\section{Sharp kinetic-to-transport transition in tungsten CVD}

Tungsten grows from WF$_6$ and hydrogen by
\begin{equation}
\mathrm{WF_6 + 3\,H_2 \rightarrow W + 6\,HF}.
\end{equation}
Let WF$_6$ be dilute in hydrogen and cross a stagnant gas layer of thickness $d$ to reach the film. If the surface reaction is zero order in WF$_6$, the steady molar flux of WF$_6$ into the film is
\begin{equation}
J=\min\left(J_0,\;\frac{D P_W}{RTd}\right),\qquad J_0=k\,P_H^{1/2}.
\end{equation}
The flux grows in proportion to $P_W$ up to
\begin{equation}
P^*=\frac{J_0RTd}{D}
\end{equation}
and is constant above it. The slope $dJ/dP_W$ jumps at $P^*$ from $D/(RTd)$ to zero.

\subsection{Conventions and transport}

\begin{itemize}
\item $z$ is the distance from the film. The film is at $z=0$ and the outer edge of the layer at $z=d$.
\item $P_s$ and $P_W$ are the WF$_6$ partial pressures at $z=0$ and $z=d$. $P_H$ is the hydrogen partial pressure.
\item $J$ is counted positive towards the film, in moles of WF$_6$ per area and time. One W atom is deposited per WF$_6$ consumed, so $J$ is also the molar deposition flux of tungsten.
\item $D$ is the diffusion coefficient of WF$_6$ in the gas, $R$ the gas constant and $T$ the temperature.
\end{itemize}

The concentration of WF$_6$ is $P/(RT)$. Fick's law, with the flux counted towards the film, reads
\begin{equation}
J=\frac{D}{RT}\frac{dP}{dz}.
\end{equation}
In steady state and without gas-phase reaction, $J$ does not depend on $z$. Integration from $0$ to $d$ at constant $D$ and $T$ gives
\begin{equation}
J=\beta\,(P_W-P_s)=J_D-\beta P_s,\qquad \beta=\frac{D}{RTd},\qquad J_D=\beta P_W .
\end{equation}
$J_D$ is the flux that the layer delivers when $P_s=0$. One equation now links two unknowns, $J$ and $P_s$. The surface supplies the second equation, and the two derivations differ in how they write it.

\subsection{Derivation 1: two bounds, one of them attained}

A zero-order surface consumes WF$_6$ at the rate $J_0$ whenever some is present, that is, for $P_s>0$. At $P_s=0$ it consumes whatever arrives, up to its capacity $J_0$. Both statements together are
\begin{equation}
J\le J_0,\qquad P_s\ge 0,\qquad P_s\,(J_0-J)=0 .
\end{equation}
The last condition says that spare capacity and unused WF$_6$ cannot coexist at the surface.

Transport gives $\beta P_s=J_D-J$. The condition $P_s\ge0$ therefore means $J\le J_D$. Multiplying the last condition by $\beta$ gives
\begin{equation}
(J_D-J)(J_0-J)=0,\qquad J\le J_0,\qquad J\le J_D .
\end{equation}
The product vanishes when $J$ equals $J_0$ or $J_D$. The inequalities exclude the larger of the two, so
\begin{equation}
J=\min(J_0,J_D).
\end{equation}
The surface pressure follows from transport:
\begin{equation}
P_s=\max(0,\;P_W-P^*).
\end{equation}
Below $P^*$ the surface is starved and transport sets the rate. Above $P^*$ the excess WF$_6$ remains at the surface and kinetics set the rate.

\subsection{Derivation 2: a saturating surface and its limit}

This route needs no special rule at $P_s=0$. Let WF$_6$ adsorb on surface sites, of which a fraction $\theta$ is covered. Molecules adsorb with flux $aP_s(1-\theta)$, desorb with flux $b\theta$ and react with flux $J_0\theta$. In steady state
\begin{equation}
aP_s(1-\theta)=(b+J_0)\,\theta .
\end{equation}
Solving for $\theta$ gives
\begin{equation}
J=J_0\theta=\frac{J_0P_s}{P_s+K},\qquad K=\frac{b+J_0}{a}.
\end{equation}
For any fixed $P_s>0$ this rate tends to $J_0$ as $K\to0$. The zero-order surface is thus the limit of fast adsorption, $a\to\infty$ at fixed $J_0$ and $b$.

Now insert $P_s=(J_D-J)/\beta$ and clear the denominator:
\begin{equation}
J\,(J_D-J+\beta K)=J_0\,(J_D-J).
\end{equation}
Rearranged, this is
\begin{equation}
(J_D-J)(J_0-J)=\beta K\,J .
\end{equation}
It is a quadratic equation with the roots
\begin{equation}
J_\pm=\frac{S\pm\sqrt{S^2-4J_0J_D}}{2},\qquad S=J_0+J_D+\beta K .
\end{equation}

To choose the root, define $q(J)=(J_D-J)(J_0-J)-\beta KJ$ and $m=\min(J_0,J_D)$. Then $q(m)=-\beta Km<0$, while $q$ opens upwards, so $J_-<m<J_+$. The physical flux exceeds neither $J_D$, because $P_s\ge0$, nor $J_0$, because $\theta\le1$. Hence $J=J_-$.

As $K\to0$ the discriminant tends to $(J_0-J_D)^2$, and
\begin{equation}
J\to\frac{J_0+J_D-|J_0-J_D|}{2}=\min(J_0,J_D).
\end{equation}
The kink is the absolute value left behind when the square root loses its rounding term.

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The layer is stagnant, isothermal and in steady state, with one-dimensional diffusion and constant $D$.
\item WF$_6$ is dilute, so the flux carried by net gas motion is dropped from Fick's law.
\item Hydrogen is in large excess, so $P_H$, and with it $J_0$, is the same at the film as at the edge of the layer.
\item WF$_6$ is consumed at the film and not in the gas.
\end{itemize}

Derivation 1 adds the zero-order law itself, including the rule that a starved surface takes all that arrives up to $J_0$. It needs no adsorption mechanism.

Derivation 2 adds a mechanism: equivalent sites, one per molecule, and a reaction flux proportional to coverage. It then takes $K\to0$. In return, it yields the rule for the starved surface as a result and gives the rounding of the kink at finite $K$.

\subsection{Why resistances do not add}

For a first-order surface, $J=k_1P_s$, eliminating $P_s$ gives
\begin{equation}
\frac{1}{J}=\frac{1}{k_1P_W}+\frac{1}{\beta P_W}.
\end{equation}
This is the series-resistance law. It is the opposite limit of Derivation 2: $K\to\infty$ with $J_0/K=k_1$ fixed. The flux is then proportional to $P_W$ at every $P_W$, and the crossover appears gradually as $d$ or $k_1$ is varied.

A zero-order surface has no fixed resistance, because its flux does not respond to $P_s$ while $P_s>0$. Writing $1/J=1/J_0+1/J_D$ for it would give $J_0/2$ at $P_W=P^*$, half the correct value. As a function of thickness, the zero-order flux stays at $J_0$ up to $d^*=DP_W/(RTJ_0)$ and falls as $1/d$ beyond.

\subsection{Worked example}

Take a model reactor at $T=$ 573.15 K and $P_H=$ 1000 Pa. The assumed parameters are $J_0=$ 0.100 mmol m$^{-2}$ s$^{-1}$ at this $P_H$, $D=$ 0.01 m$^2$/s and $d=$ 20 mm. The kink then lies at $P^*=$ 0.953 Pa.

To estimate the rounding, let every molecule that hits a free site stick, and set $b=0$. With the impingement rate of a Maxwellian gas of molar mass $M$, $a=1/\sqrt{2\pi MRT}$. The dimensionless rounding parameter is
\begin{equation}
\kappa=\frac{K}{P^*}=\frac{\beta}{a}=\frac{D}{d}\sqrt{\frac{2\pi M}{RT}} .
\end{equation}
For a WF$_6$ mass of 297.8 amu, $\kappa=$ 0.00991. Setting $J_D=J_0$ in $J_-$ gives the flux at the kink:
\begin{equation}
\frac{J}{J_0}=1+\frac{\kappa}{2}-\sqrt{\kappa+\frac{\kappa^2}{4}} .
\end{equation}
The shortfall from $J_0$ is 9.5\% here. To leading order it is $\sqrt{\kappa}$, so halving it takes a fourfold smaller $\kappa$.

\begin{center}
\begin{tabular}{llll}
$P_W$ (Pa) & $J$, sharp & $J$, rounded & $P_s$, sharp (Pa)\\
\hline
0.5 & 0.0525 & 0.0514 & 0\\
0.953 & 0.100 & 0.0905 & 0\\
2 & 0.100 & 0.0991 & 1.05
\end{tabular}
\end{center}
Fluxes are in mmol m$^{-2}$ s$^{-1}$.

The plot below shows both fluxes against $P_W$, together with the series sum $1/J=1/J_0+1/J_D$, at $T=$ 573.15 K, $J_0=$ 0.100 mmol m$^{-2}$ s$^{-1}$, $D=$ 0.01 m$^2$/s and $d=$ 20 mm. The rounded curve departs most from the sharp one at $P^*$ and approaches it again on either side. The series sum has no kink and is still well below $J_0$ at the right edge.

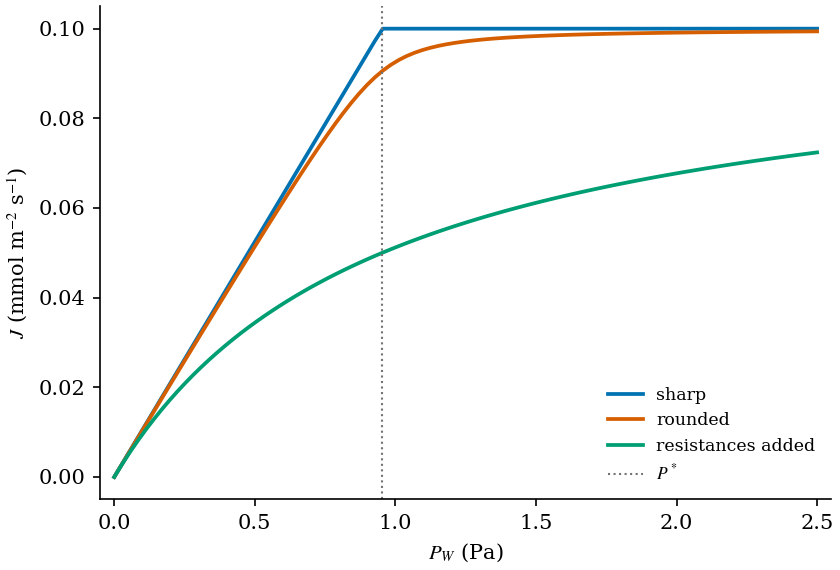

\subsection{Consequence: more hydrogen can slow growth}

Hold $T$, $d$ and $P_W$ fixed and raise $P_H$. With hydrogen in large excess, the total pressure is taken as $P_H$. In Chapman--Enskog theory $D$ is inversely proportional to total pressure at fixed temperature. Therefore
\begin{equation}
J_0\propto P_H^{1/2},\qquad J_D\propto P_H^{-1},\qquad P^*\propto P_H^{3/2}.
\end{equation}
The flux $\min(J_0,J_D)$ rises with $P_H$ while kinetics limit it and falls once transport does. Its maximum is at $J_0=J_D$. If the starting pressure is $P_{H,1}$ and the kink there is at $P^*_1$, the maximum lies at
\begin{equation}
P_H=P_{H,1}\left(\frac{P_W}{P^*_1}\right)^{2/3}.
\end{equation}
In the example with $P_W=$ 2 Pa, this is 1640 Pa, where the sharp law gives $J=$ 0.128 mmol m$^{-2}$ s$^{-1}$. Beyond that pressure, added hydrogen raises the capacity of the surface but lowers the supply of WF$_6$ that sets the rate.